# Settling time constant of a capacitive transimpedance pixel

**Result.** A capacitive transimpedance pixel with a single transconductance stage, a feedback capacitor and no output conductance settles with the time constant

$$\tau=\frac{C_L(C_{in}+C_f)+C_{in}C_f}{g_m C_f}.$$

At fixed $g_m$, $C_L$ and $C_{in}$, a smaller $C_f$ raises the charge gain $1/C_f$ and lengthens $\tau$.

## Circuit and signs

I write $v_i$ and $v_o$ for the deviations of the input and output voltages from their values after reset. The reset switch is open. Three capacitors connect the nodes:

- $C_{in}$ from the input to ground, with the photodiode and the amplifier gate counted in it;
- $C_f$ from the input to the output;
- $C_L$ from the output to ground.

The stage draws a current $g_m v_i$ out of the output node, so a rising input pulls the output down. A charge $Q$ arrives at the input at $t=0$, in a pulse short enough to count as instantaneous. Photoelectrons give $Q=-Nq$, with $q$ the elementary charge and $N$ their number.

One combination of capacitances recurs, so I give it a symbol:

$$D=C_L(C_{in}+C_f)+C_{in}C_f .$$

The claim is then $\tau=D/(g_mC_f)$.

My model pixel has $C_f$ = 1 fF. I assume $C_{in}$ = 10 fF, $C_L$ = 50 fF and $g_m$ = 10 µA/V. The numbers below belong to this model.

## Route A: node equations and the pole

Current conservation at the input and at the output reads

$$C_{in}\dot v_i+C_f(\dot v_i-\dot v_o)=Q\,\delta(t),$$

$$C_L\dot v_o+C_f(\dot v_o-\dot v_i)+g_mv_i=0 .$$

Both voltages vanish before the pulse. I take the Laplace transform with its lower limit just before $t=0$, so that it includes the whole pulse:

$$\begin{pmatrix} s(C_{in}+C_f) & -sC_f\\ g_m-sC_f & s(C_L+C_f)\end{pmatrix}\begin{pmatrix}V_i\\V_o\end{pmatrix}=\begin{pmatrix}Q\\0\end{pmatrix}.$$

The determinant is

$$\Delta=s^2(C_{in}+C_f)(C_L+C_f)+sC_f(g_m-sC_f).$$

In the $s^2$ terms the two contributions $C_f^2$ cancel, and what remains is $D$:

$$\Delta=s\,(sD+g_mC_f).$$

There are two roots. The root $s=0$ belongs to the charge held on the isolated input node, which is the stored signal. The other is

$$s=-\frac{g_mC_f}{D}=-\frac1\tau ,$$

which is the stated result. It is negative for positive $g_m$ and positive capacitances, so the disturbance decays.

To see how this pole enters the signal, I solve for the output by Cramer's rule:

$$V_o=\frac{(sC_f-g_m)\,Q}{s\,(sD+g_mC_f)}=\frac{(sC_f-g_m)\,Q}{D\,s\,(s+1/\tau)} .$$

The residue at $s=0$ is $-g_m\tau Q/D=-Q/C_f$. The residue at $s=-1/\tau$ is

$$\frac{-C_f/\tau-g_m}{-D/\tau}\,Q=\frac{C_f+g_m\tau}{D}\,Q=\left(\frac1{C_f}+\frac{C_f}{D}\right)Q .$$

Hence, for $t>0$,

$$v_o(t)=-\frac{Q}{C_f}+Q\left(\frac1{C_f}+\frac{C_f}{D}\right)e^{-t/\tau}.$$

The same matrix equation gives $V_i=(C_L+C_f)Q/(sD+g_mC_f)$, so

$$v_i(t)=\frac{(C_L+C_f)\,Q}{D}\,e^{-t/\tau}.$$

The input returns to its reset value and the output ends at $-Q/C_f$. Just after the pulse, however, the output stands at $+C_fQ/D$. It has the sign of $Q$, opposite to the final signal, because $C_f$ couples the pulse forward before the stage has moved any charge.

## Route B: a charge budget for the transconductor

Here I use no transform and no determinant. I ask how much charge the transconductor must move in total, and with what current it starts. For a current that decays as a single exponential, $I(t)=I_0e^{-t/\tau}$, the total charge is $I_0\tau$. The time constant is therefore the ratio of the two answers.

**Why there is a single exponential.** After the pulse no current enters the isolated input node, so its charge stays fixed:

$$(C_{in}+C_f)v_i-C_fv_o=Q .$$

Its time derivative gives $\dot v_o=r\dot v_i$ with $r=(C_{in}+C_f)/C_f>1$. The charge on the capacitor plates at the output node is $(C_L+C_f)v_o-C_fv_i$, and its rate of change is $K\dot v_i$ with

$$K=(C_L+C_f)r-C_f .$$

Since $r>1$, $K$ exceeds $C_L$ and is positive. Current conservation at the output gives $K\dot v_i=-g_mv_i$. The input voltage therefore decays exponentially to zero, and so does the current $g_mv_i$. The sign of $K$ is enough for this step; the budget supplies the time constant.

**Total charge.** Before the pulse the output plates hold no excess charge. At the end $v_i=0$, and the fixed input charge requires $v_o=-Q/C_f$. The output plates then hold

$$(C_L+C_f)\left(-\frac{Q}{C_f}\right).$$

The transconductor is the sole path by which charge enters or leaves this node. It has therefore drawn out

$$Q_{tot}=\int_0^\infty g_mv_i\,dt=\frac{C_L+C_f}{C_f}\,Q .$$

**Initial current.** During the instantaneous pulse the transconductor moves no charge, because its current is finite. The pulse thus sees a network of capacitors alone: $C_{in}$ in parallel with the series connection of $C_f$ and $C_L$. This gives

$$v_i(0^+)=\frac{Q}{C_{in}+\dfrac{C_fC_L}{C_f+C_L}}=\frac{(C_L+C_f)\,Q}{D},$$

where the last step uses $C_{in}(C_f+C_L)+C_fC_L=D$. The initial current is $I_0=g_mv_i(0^+)$.

**Ratio.** The factor $(C_L+C_f)Q$ cancels:

$$\tau=\frac{Q_{tot}}{I_0}=\frac{(C_L+C_f)Q/C_f}{g_m(C_L+C_f)Q/D}=\frac{D}{g_mC_f}.$$

This is the pole found in Route A.

For a signal of 100 electrons in the model pixel, the transconductor has to move a charge equal to 5100 electrons. Its current starts at a magnitude of 14.6 nA. The quotient is 56 ns.

## What each route assumes

Both routes share these premises:

- The capacitances and $g_m$ are constant over the voltage excursion.
- The stage follows its input without delay of its own.
- The output conductance is zero.
- No leakage or photocurrent reaches the input while the output settles.

**Route A** adds a zero initial state and an instantaneous pulse for the waveform. The pole itself needs neither, because it comes from the determinant, which contains no source. If a bounded photocurrent flows for a finite time and then stops, the subsequent motion is again a constant plus a multiple of $e^{-t/\tau}$, with a different amplitude.

**Route B** uses the instantaneous pulse in the initial current, and it uses the zero output conductance in the final state. With a finite output conductance $g_o$, a steady output needs $g_mv_i=-g_ov_o$. The input then stops away from zero and the integral for $Q_{tot}$ diverges. The budget would have to be drawn up for deviations from the final state.

Route A takes $g_o$ in its stride. The lower right element of the matrix becomes $s(C_L+C_f)+g_o$, and the determinant becomes

$$\Delta=s\,[\,sD+g_mC_f+g_o(C_{in}+C_f)\,].$$

With the static loop gain $L_0=g_mC_f/[g_o(C_{in}+C_f)]$, the new time constant and final output are

$$\tau_o=\frac{\tau}{1+1/L_0},\qquad v_o(\infty)=-\frac{Q}{C_f}\,\frac{1}{1+1/L_0}.$$

The condition for neglecting $g_o$ is thus $L_0\gg1$, which is stricter than $g_m\gg g_o$ by the factor $(C_{in}+C_f)/C_f$. For an assumed $g_o$ of 0.05 µA/V the ratio $g_m/g_o$ is 200, but $L_0$ is 18.2. The time constant becomes 53.1 ns instead of 56 ns, and the charge gain falls by the same factor, 0.948.

## Reading the formula

Dividing numerator and denominator by $C_{in}+C_f$ gives

$$\tau=\frac{1}{g_m\beta}\left(C_L+\frac{C_{in}C_f}{C_{in}+C_f}\right),\qquad \beta=\frac{C_f}{C_{in}+C_f}.$$

The bracket is the capacitance that the output drives. The factor $\beta$ is the fraction of an output change that returns to the input. In the model pixel $\beta$ is 0.0909, so the stage corrects its output with that fraction of its transconductance.

For the trade between gain and speed I separate the terms differently:

$$\tau=\frac{C_L+C_{in}}{g_m}+\frac{C_LC_{in}}{g_m}\,\frac1{C_f}.$$

The time constant is a straight line in the charge gain $1/C_f$, with a positive slope and a positive intercept. Halving $C_f$ doubles the gain and changes $\tau$ to $2\tau-(C_L+C_{in})/g_m$, which is less than double. With the other model values held fixed:

| $C_f$ (fF) | $q/C_f$ (µV per electron) | $\tau$ (ns) |
|---:|---:|---:|
| 0.5 | 320 | 106 |
| 1 | 160 | 56 |
| 2 | 80.1 | 31 |
| 4 | 40.1 | 18.5 |

## From time constant to settling time

I define the settling error as the distance of $v_o$ from its final value, divided by the magnitude of that final value. With zero output conductance, the waveform of Route A gives

$$\epsilon(t)=\left(1+\frac{C_f^2}{D}\right)e^{-t/\tau},\qquad t_\epsilon=\tau\ln\frac{1+C_f^2/D}{\epsilon}.$$

The term $C_f^2/D$ comes from the initial step in the wrong direction. In the model pixel it is 0.00179.

For 100 electrons the output first steps by −28.6 µV and then rises to 16.0 mV. The input starts at −1.46 mV and returns to zero. An error of 0.001 is reached after 387 ns.

If the readout allows 200 ns for the same error, I solve the settling formula for the transconductance:

$$g_m=\frac{D}{C_f\,t_\epsilon}\ln\frac{1+C_f^2/D}{\epsilon}.$$

This requires 19.3 µA/V, more than the assumed 10 µA/V. At fixed capacitances the settling time scales as $1/g_m$, so the stage can recover through its transconductance the speed that a small feedback capacitor costs.

The feedback capacitance $C_f$ is varied in the plot of the settling time $t_\epsilon$, for the assumed $g_m$ and for twice that value, with $C_{in}$ = 10 fF, $C_L$ = 50 fF and $\epsilon$ = 0.001 held fixed. Both curves rise toward small $C_f$, but the one with doubled $g_m$ crosses the allowed 200 ns at a smaller capacitance. At the model value of 1 fF, only the doubled transconductance settles in time.

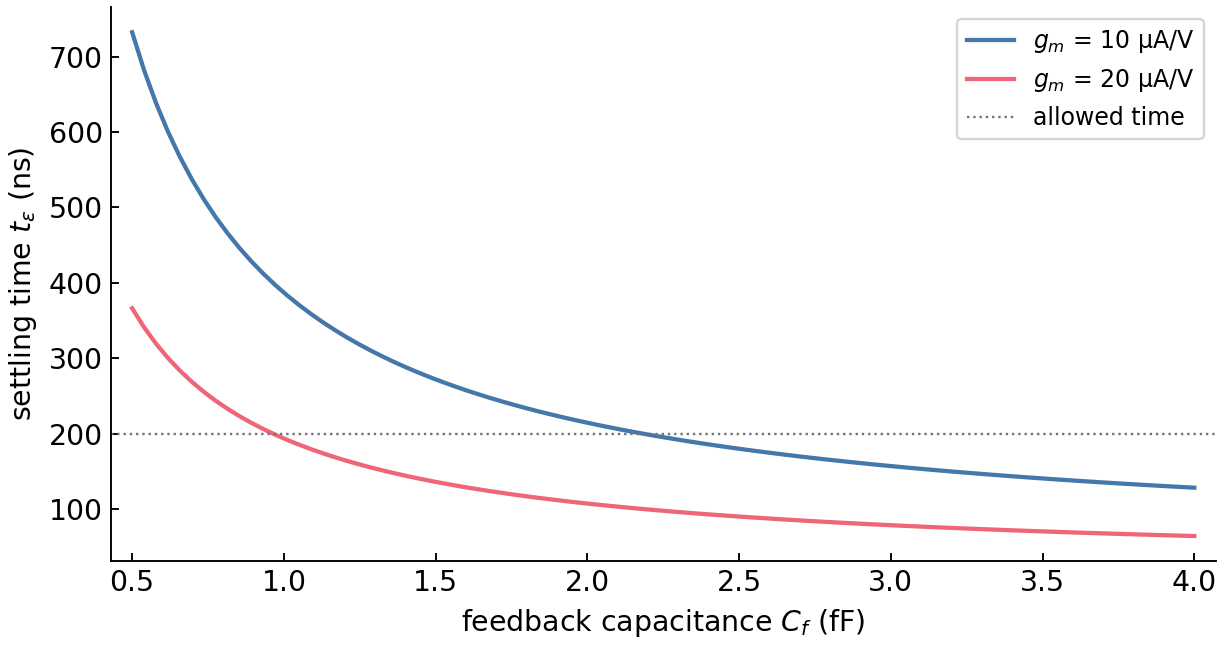

